Dear colleague,

Here are two derivations of how a strong beam broadens a line and burns a hole in its Doppler profile. As a model of the cycling D2 transition in your rubidium cell I take a gas of closed two-level atoms, with ground state g and excited state e.

Conventions and result

Frequencies are angular, and widths are half-widths at half maximum. The excited population decays to g at the rate Γ = 1/T₁ and the optical coherence at the rate γ = 1/T₂. The pump has wavenumber k, field amplitude E and detuning δ from an atom at rest. Its Rabi frequency, taken real, is Ω = μE/ħ, with μ the transition dipole. An atom with velocity v along the pump has the Doppler shift x = kv and sees the detuning Δ = δ − x. In the rotating-wave approximation

H = −ħΔ|e⟩⟨e| − (ħ/2)(Ω|e⟩⟨g| + Ω*|g⟩⟨e|).

For mass M and temperature T, the Maxwell distribution of x is f(x) = exp(−x²/D²)/(D√π), with D = k√(2k_BT/M). I define

s = Ω²T₁T₂,  S = √(1 + s),  γₛ = γS,  W = γ + γₛ.

With the photon energy taken constant across the line, the absorption coefficient α is proportional to R/Ω², where R is the net photon absorption rate per atom. Let α₀ be its weak-field resonant value for atoms at rest. For such atoms the result is

α = α₀γ²/(Δ² + γₛ²),  (1)

a line of half-width γ√(1 + s) and central value α₀/(1 + s). In the Doppler limit, W/D → 0 at fixed δ/D,

α = α_D/√(1 + s),  α_D = πγα₀f(δ),  (2)

where α_D is the weak-field absorption of the moving gas.

A weak counter-propagating probe of detuning δₚ, with the same k, is seen by the atom at Δₚ = δₚ + x. I call it independent if it responds, with the unperturbed line shape, to nothing but the population difference left by the pump. With q = δ + δₚ of order W, its absorption in the Doppler limit is

αₚ = α_D[1 − (1 − 1/S)W²/(q² + W²)].  (3)

If you hold the pump fixed and scan the probe, the hole has half-width W = γ(1 + √(1 + s)). If you scan both together, q = 2δ and the half-width in δ is W/2.

First route: Bloch equations and residues

Let σ = ρ_eg and w = ρ_gg − ρ_ee, with ρ the density matrix. Adding relaxation to the motion under H gives

dσ/dt = −(γ − iΔ)σ + iΩw/2,
dw/dt = Γ(1 − w) − 2 Im(Ω*σ).  (4)

Each absorbed photon lowers w by 2, so R = Ω Im σ. In the steady state the first equation gives σ = iΩw/[2(γ − iΔ)], and the second becomes Γ(1 − w) = Ω²γw/(Δ² + γ²). Since Ω² = sΓγ,

w = 1 − sγ²/(Δ² + γₛ²),  R = Ω²γ/[2(Δ² + γₛ²)].  (5)

Dividing R/Ω² by its value at s = 0 and Δ = 0 gives (1). As a function of x, w has a dip at x = δ of half-width γₛ and depth s/(1 + s). This is the Bennett hole.

Now average (1) over f. In the Doppler limit f is constant across the Lorentzian and comes outside as f(δ). The pole at x = δ + iγₛ gives ∫dx/[(x − δ)² + γₛ²] = π/γₛ, so α = πγ²α₀f(δ)/γₛ, which is (2).

The independent probe has

αₚ = α₀ ∫ f(x) w γ²/(Δₚ² + γ²) dx.

The 1 in w contributes α_D. With y = x − δ, the hole subtracts α₀f(δ)sγ⁴J, where

J = ∫ dy/{(y² + γₛ²)[(y + q)² + γ²]}.

Closing the contour above, around y = iγₛ and y = −q + iγ, gives

J = π/{γₛ[(q + iγₛ)² + γ²]} + π/{γ[(q − iγ)² + γₛ²]} = πW/[γγₛ(q² + W²)].

The subtracted term is therefore α_D(sγ²/γₛ)W/(q² + W²). Because sγ² = (γₛ − γ)W, this is the hole in (3).

Second route: quantum jumps and time integrals

Follow the wave function of one atom between random jumps. Spontaneous emission occurs at the rate Γ from e and resets the atom to g. Dephasing collisions occur at a rate r > 0 in either state and project the atom onto g or e with the Born probabilities. Between jumps the amplitudes obey

dc_g/dt = −(r/2)c_g + iΩc_e/2,
dc_e/dt = [iΔ − (Γ + r)/2]c_e + iΩc_g/2,  (6)

and their squared norm is the probability that no jump has yet occurred. Without the drive, c_e c_g* decays at the rate Γ/2 + r, and each jump leaves it zero. Hence γ = Γ/2 + r.

The eigenvalues of (6) are (iΔ − γ ± z)/2, where z = ξ + iη and z² = (Γ/2 − iΔ)² − Ω². An atom that starts in g has

c_e = (iΩ/z) exp[(iΔ − γ)t/2] sinh(zt/2),
|c_e|² = Ω² exp(−γt)(cosh ξt − cos ηt)/(2|z|²).

The mean time it spends in e before the next jump is

b = ∫₀^∞ |c_e|² dt = Ω²γ/[2(γ² − ξ²)(γ² + η²)].

Using ξ² − η² = Γ²/4 − Δ² − Ω², ξη = −ΓΔ/2 and γ² − Γ²/4 = r(r + Γ), we get

b = Ω²γ/{2[r(r + Γ)(Δ² + γ²) + γ²Ω²]}.  (7)

The matrix of (6) is symmetric, so an atom that starts in e spends the same time b in g. Its total jump probability is 1, so its time b′ in e satisfies rb + (Γ + r)b′ = 1.

Let n be the stationary excited fraction. Restarts in g occur at the rate r(1 − n) + Γn and restarts in e at the rate rn. Each rate times the corresponding time in e contributes to n:

n = [r(1 − n) + Γn]b + rnb′.

Eliminating b′ gives Γn = b[r(r + Γ) + (Γ² − 2r²)n]. On inserting (7), the factor r(r + Γ) cancels and leaves

n = sγ²/[2(Δ² + γₛ²)].

The purely radiative case is the limit r → 0. Absorption balances emission, so R = Γn = Ω²γ/[2(Δ² + γₛ²)], which gives (1).

For the moving gas, write γₛ/(Δ² + γₛ²) = ∫₀^∞ exp(−γₛt) cos Δt dt. The Maxwell average of cos Δt is exp(−D²t²/4) cos δt, so

α = α₀(γ²/γₛ) ∫₀^∞ exp(−γₛt − D²t²/4) cos δt dt.  (8)

In the Doppler limit the Gaussian cuts the integral off while exp(−γₛt) is still 1. The integral is then πf(δ), and (2) follows. At δ = 0 and finite D, completing the square in (8) gives (2) multiplied by exp(a²) erfc(a), with a = γₛ/D.

By the golden rule, the probe drives upward and downward transitions at equal rates, set by the Fourier transform of the free dipole decay. Each velocity class thus absorbs in proportion to

α₀(1 − 2n)γ ∫₀^∞ exp(−γt) cos Δₚt dt.

The 1 again gives α_D. For the hole, sum over velocities first. With Δₚ = q + y, Fourier inversion of the Lorentzian gives

∫ 2n cos[(q + y)t] dy = (πsγ²/γₛ) exp(−γₛt) cos qt.

The missing absorption is then

α_D(sγ²/γₛ) ∫₀^∞ exp[−(γ + γₛ)t] cos qt dt = α_D(sγ²/γₛ)W/(q² + W²),

which gives (3). The widths add because the dipole decay and the dephasing across the hole multiply in time.

What each route assumes

Both assume two closed levels, the rotating-wave approximation, a monochromatic pump of uniform intensity, a steady state, and atoms that keep their velocities. The coefficients are local, taken at the local s. Equations (2) and (3) also require the Doppler limit, and (3) an independent probe.

The first route takes exponential relaxation as given, with constants T₁ and T₂ and no mechanism specified. The second needs no steady-state equation for the coherence, but assumes a mechanism: instantaneous jumps without memory. Its relation γ = Γ/2 + r restricts it to T₂ ≤ 2T₁.

The second route builds the probe's independence in through the golden rule. The first can show what that premise omits when the probe drives the same transition. In (4), replace the drive by Ω + Ωₚexp(−iνt), with ν = Δₚ − Δ. To first order in Ωₚ, σ gains σ₁exp(−iνt) + σ₂exp(iνt), and w gains w₁exp(−iνt) plus its conjugate. With A = 1/(γ − iΔₚ), B = 1/(γ + iΔ − iν) and C = 1/(γ + iΔ),

σ₁ = iA(Ωₚw + Ωw₁)/2,  σ₂* = −iBΩw₁/2,
(Γ − iν)w₁ = i(Ωσ₁ − Ωσ₂* − Ωₚσ*),

where w and σ* = −iCΩw/2 are the pump's steady values. Elimination gives σ₁ = iAΩₚw(1 + K)/2, so that

αₚ = α₀γ ∫ f w Re[A(1 + K)] dx,
K = −Ω²(A + C)/[2(Γ − iν) + Ω²(A + B)].

Independence means dropping K. Since Ω² = sΓγ, K vanishes as T₂/T₁ → 0 at fixed s, γ and ν ≠ 0.

At δ = δₚ = 0 we have Δ = −x and ν = 2x. In the upper half of the x-plane the denominator of K has a positive real part, so AK has no pole there. In the Doppler limit the pole of w at x = iγₛ then gives the whole correction, and the fractional depth of the hole falls from 1 − 1/S to 1 − 1/S − X, with

X = (S − 1)²(3S + 1)T₂/{2S²[(3S + 1)T₁ + (S + 1)T₂]}.

This correction is of second order in s at small s.

Numbers for the model

Take M = 87 amu and T = 300 K, with an assumed wavelength λ = 780 nm, an assumed lifetime T₁ = 25 ns and no collisions, so T₂ = 2T₁. The numbers that follow belong to this model. It has γ/2π = 3.18 MHz and D/2π = 307 MHz.

For polarisation matched to the dipole, the spontaneous rate Γ = k³μ²/(3πε₀ħ) and the intensity I = ε₀cE²/2 give s = I/Iₛ, with Iₛ = 2π²ħc/(3λ³T₁) = 1.75 mW/cm².

At s = 10 the homogeneous half-width is γₛ/2π = 10.6 MHz. Atoms at rest keep a fraction 0.0909 of their line-centre absorption. The gas keeps 0.302 in the Doppler limit, and the finite D multiplies its saturated absorption by 0.962. An independent probe sees a hole of half-width W/2π = 13.7 MHz and fractional depth 0.698. If your probe drives the same transition, with both beams at line centre, the Doppler-limit depth is instead 1 − 1/S − X = 0.426.

The hole deepens and widens as the pump grows stronger, as you can see in the plot of αₚ/α_D against probe detuning, drawn in the Doppler limit with the pump held at δ = 0 and T₂ = 2T₁. Three curves follow (3) for an independent probe, at s = 10 and at a tenth and ten times that value. The fourth keeps K, for a probe on the same transition at s = 10, and its central depth is only 0.426 instead of 0.698.

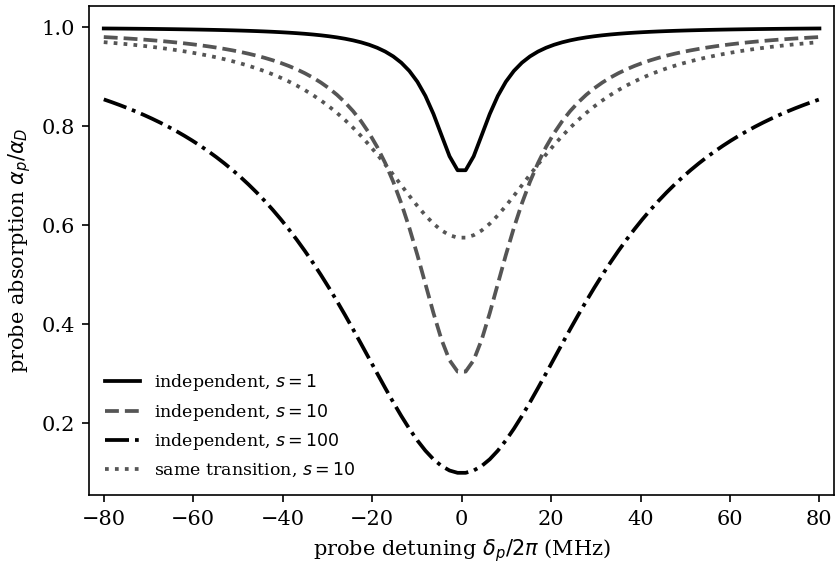

With best regards